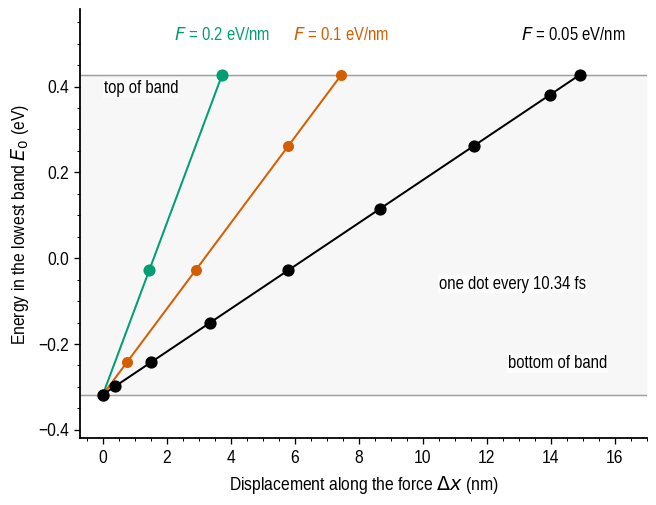

Each line follows a particle of electron mass in a one-dimensional cosine potential, starting at $k=0$ under a constant force $F$. The model keeps it in the lowest band and omits scattering.

**1. Read the slope.** The band energy gained is $F\,\Delta x$, so the band's height fixes the reach. Halving $F$ doubles the distance to the top.

**2. Count the intervals.** Go from bottom to top on each line. The count also doubles when $F$ is halved, because the crystal momentum advances as $\hbar k=Ft$. Equal $Ft$ means equal $k$, hence equal energy: find the middle teal dot's height again on the other two lines.

**3. Combine them.** Distance and time both scale as $1/F$, so the mean velocity of the climb is independent of force. Check it on any line: horizontal reach divided by elapsed time gives about 0.18 nm/fs.

**4. Use it.** Take $F=0.025$ eV/nm. Double the black line's reach and its number of intervals. You should get about 30 nm and 165 fs. Every second dot of the new line will sit at a height already marked in black.

At the top the velocity is zero and the particle turns back along the same line, so a full Bloch period takes twice the time you counted.